# Pressure saturation of diffusive etchant supply

Dilute ClF$_3$ in nitrogen enters a silicon via and is consumed at the bottom. Raising the total pressure $p$ at fixed ClF$_3$ mole fraction $y$ puts more etchant at the mouth, but also more nitrogen in its way. The aim is to show that the supply to the bottom is

$$J=\frac{y\,D_K\,p}{k_BT\,L\,(1+p/p^*)},\qquad p^*=\frac{A}{D_K},$$

and that it saturates as $p$ grows.

## Conventions and shared premises

- The via is a straight circular cylinder of diameter $d$ and length $L\gg d$. The coordinate $z$ runs from the mouth ($z=0$) to the bottom ($z=L$).
- $J$ is the number of etchant molecules crossing unit area per unit time, positive towards the bottom.
- The gas is ideal, isothermal at $T$ and in a steady state. The total pressure $p$ is uniform, and nitrogen has no mean flow.
- The etchant is dilute, $y\ll1$, and reaction products are left out, so its gas collisions are with nitrogen.
- The sidewalls are inert. The bottom consumes every etchant molecule that arrives, which is the diffusion-limited case.
- $D_K$ is the diffusivity with wall collisions alone and does not depend on $p$. $D_m=A/p$ is the diffusivity with nitrogen collisions alone, where $A$ is constant at fixed $T$.

With $c(z)$ the number density of etchant, the ends of the via have

$$c(0)=c_0=\frac{yp}{k_BT},\qquad c(L)=0.$$

**Predict.** If $p$ doubles at fixed $y$, what happens to $c_0$ and to $D_m$?

*Answer.* $c_0$ doubles and $D_m$ halves. Where nitrogen collisions control the motion, the two changes cancel in the product $c_0D_m$. Both derivations below make this quantitative.

## First route: a balance of forces

Let the etchant drift with mean velocity $u(z)$, so that $J=cu$. Its partial pressure is $ck_BT$, and the net pressure force on the etchant per unit volume is $-k_BT\,dc/dz$.

**Predict.** Which two forces oppose the drift?

*Answer.* The wall and the nitrogen each exert a drag. Take each drag per molecule as proportional to $u$, with coefficients $\zeta_K$ and $\zeta_m$. With the momentum carried by the drift itself left out, the forces balance:

$$-k_BT\frac{dc}{dz}=cu(\zeta_K+\zeta_m)=J(\zeta_K+\zeta_m).$$

Each coefficient follows from the case in which it acts alone. With the wall alone, $J=-D_K\,dc/dz$, hence $\zeta_K=k_BT/D_K$. With nitrogen alone, $\zeta_m=k_BT/D_m=k_BTp/A$. Therefore

$$-\frac{dc}{dz}=J\left(\frac1{D_K}+\frac pA\right).$$

The bracket is $1/D$, the Bosanquet sum.

**Predict.** Does $J$ depend on $z$?

*Answer.* No. In a steady state with inert sidewalls, as many molecules leave any slice as enter it. The bracket is also independent of $z$, because $p$ is uniform. Integration from mouth to bottom gives

$$\frac{yp}{k_BT}=JL\left(\frac1{D_K}+\frac pA\right).$$

Solve for $J$ and multiply numerator and denominator by $D_K$:

$$J=\frac{yp}{k_BTL\,(1/D_K+p/A)}=\frac{yD_Kp}{k_BTL\,(1+pD_K/A)}.$$

Since $D_K/A=1/p^*$, this is the stated result.

## Second route: following single molecules

This route uses neither drag nor a concentration gradient. It first finds how fast one molecule wanders, then the chance that it reaches the bottom.

### How fast a molecule wanders

Let wall events occur at rate $\nu_K$ and nitrogen events at rate $\nu_m$, independently of each other and of the molecule's velocity. Each event replaces the axial velocity $v_z$ by a fresh thermal value of zero mean.

**Predict.** What is the probability that a molecule has met no event after time $t$?

*Answer.* Independent rates add, so it is $e^{-(\nu_K+\nu_m)t}$. Without an event $v_z$ is unchanged; after one, its correlation with the initial value is zero. With $\langle v_z^2\rangle=k_BT/m$ for a molecule of mass $m$,

$$\langle v_z(0)v_z(t)\rangle=\frac{k_BT}{m}e^{-(\nu_K+\nu_m)t}.$$

The mean-square displacement grows at long times as $2Dt$, where $D$ is the time integral of this correlation:

$$D=\int_0^\infty\langle v_z(0)v_z(t)\rangle\,dt=\frac{k_BT}{m(\nu_K+\nu_m)}.$$

Setting one rate to zero at a time gives $D_K=k_BT/(m\nu_K)$ and $D_m=k_BT/(m\nu_m)$. Hence

$$\frac1D=\frac{m\nu_K}{k_BT}+\frac{m\nu_m}{k_BT}=\frac1{D_K}+\frac1{D_m}.$$

The Bosanquet sum now appears as an addition of event rates.

### The chance of reaching the bottom

Mark sites $j=0,1,\dots,N$ along the via, with spacing $s=L/N$. Site 0 is the mouth and site $N$ the bottom. Replace the long-time motion by hops to each neighbour at rate $w$. Hops occur at total rate $2w$, and each adds $s^2$ to the mean-square displacement, so $2ws^2t=2Dt$ and $w=D/s^2$.

Let $h_j$ be the probability that a molecule at site $j$ reaches the bottom before it returns to the mouth. Left and right hops are equally likely, so

$$h_j=\tfrac12(h_{j-1}+h_{j+1}),\qquad h_0=0,\quad h_N=1.$$

**Predict.** What is $h_1$, the chance of success after the first hop inwards?

*Answer.* Each $h_j$ is the average of its neighbours, so the values lie on a straight line: $h_j=j/N$ and $h_1=1/N$.

The mouth site holds $c_0s$ molecules per unit area, which hop inwards at a rate $wc_0s$ per unit area. A fraction $1/N$ of them reaches the bottom before returning:

$$J=wc_0s\,\frac1N=\frac{D}{s^2}\,\frac{c_0s}{N}=\frac{Dc_0}{L}.$$

The spacing has dropped out. Insert $c_0=yp/(k_BT)$ and $D=D_K/(1+p/p^*)$:

$$J=\frac{yD_Kp}{k_BTL\,(1+p/p^*)}.$$

## What each route assumes

Both routes use the shared premises listed at the start.

**The first route** also assumes that drag is linear in drift velocity, that the wall and nitrogen drags add without altering each other, and that the momentum of the drift can be left out of the force balance.

**The second route** also assumes that events are independent, have velocity-independent rates and fully randomise the axial velocity. Its hopping picture requires $L$ to be long compared with $\sqrt{k_BT/m}/(\nu_K+\nu_m)$, the distance over which a molecule keeps its velocity.

The additivity is thus put in as a sum of forces in one route and as a sum of rates in the other.

## Reading the saturation

**Predict.** What are the limits of $J$ for $p\ll p^*$ and $p\gg p^*$?

*Answer.*

$$J\to\frac{yD_K}{k_BTL}\,p\quad(p\ll p^*),\qquad J\to J_{\rm sat}=\frac{yA}{k_BTL}\quad(p\gg p^*).$$

These two asymptotes cross at $p=p^*$, where $D_K=D_m$. The flux itself has no corner there: it equals $J_{\rm sat}/2$. The local exponent shows the gradual change from linear to constant:

$$n=\frac{d\ln J}{d\ln p}=\frac1{1+p/p^*}.$$

The passage from the linear limit to saturation is plotted as $J/J_{\rm sat}$ against $p/p^*$, together with the two asymptotes, for fixed $y$, $T$ and via dimensions. The flux bends gradually from one asymptote to the other and stays below both. At their crossing, $p=p^*$, it is half of the value they share.

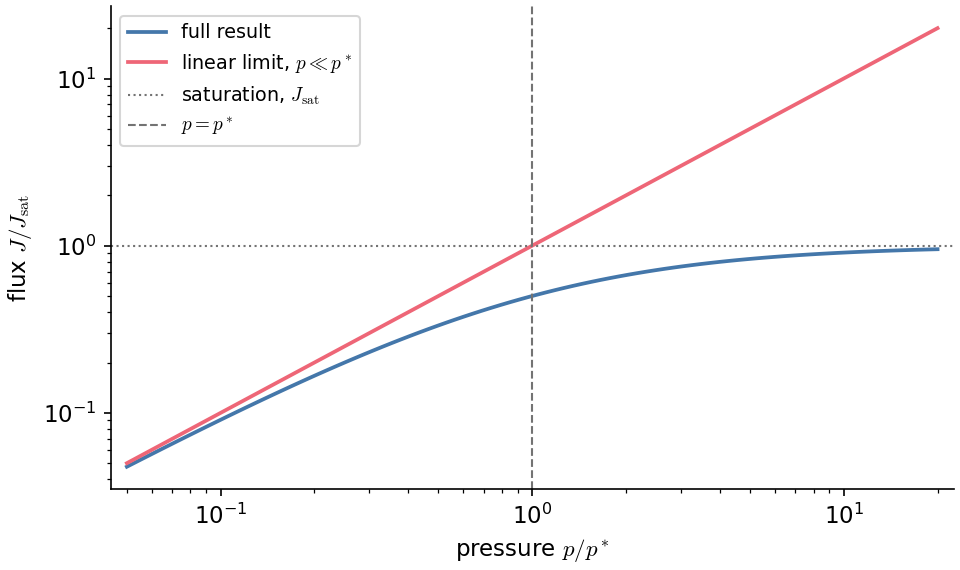

## A worked via

Take $d=$ 200 nm, $L=$ 10000 nm, $T=$ 300 K, $y=$ 0.01 and a ClF$_3$ mass of 92.45 amu. For the model gas mixture, assume $A=$ 1 Pa m²/s. For diffuse scattering in a long cylinder, Knudsen's formula gives

$$D_K=\frac d3\sqrt{\frac{8k_BT}{\pi m}}.$$

This yields $D_K=$ 1.75 × 10⁻⁵ m²/s, $p^*=$ 5.72 × 10⁴ Pa and $J_{\rm sat}=$ 2.41 × 10²³ m⁻² s⁻¹. The last two values rest on the assumed $A$ and belong to the model.

| $p$ (Pa) | $p/p^*$ | $J$ (m⁻² s⁻¹) | $J/J_{\rm sat}$ | $n$ |
|---|---|---|---|---|
| 1000 | 0.0175 | 4.15 × 10²¹ | 0.0172 | 0.983 |
| 10000 | 0.175 | 3.59 × 10²² | 0.149 | 0.851 |
| 100000 | 1.75 | 1.54 × 10²³ | 0.636 | 0.364 |

## Three predictions to finish

**The pressure is raised from $p^*$ to $2p^*$ at fixed $y$. By what factor does the flux grow?**

*Answer.* $J/J_{\rm sat}=(p/p^*)/(1+p/p^*)$ rises from $1/2$ to $2/3$, a factor of $4/3$.

**The diameter is halved at fixed $L$, with $L\gg d$ still satisfied. What happens to $p^*$ and $J_{\rm sat}$?**

*Answer.* $D_K$ halves, so $p^*$ doubles. $J_{\rm sat}$ contains no $D_K$ and stays the same. The narrower via needs twice the pressure to reach the same fraction of the same limit.

**Nitrogen is added while the ClF$_3$ partial pressure $p_e=yp$ stays fixed. Does the flux still level off at a positive value?**

*Answer.* No. Substituting $yp=p_e$ gives

$$J=\frac{D_Kp_e}{k_BTL\,(1+p/p^*)},$$

which falls as $p$ rises and tends to zero. The plateau belongs to fixed mole fraction, where the etchant density at the mouth grows in proportion to the nitrogen that obstructs it.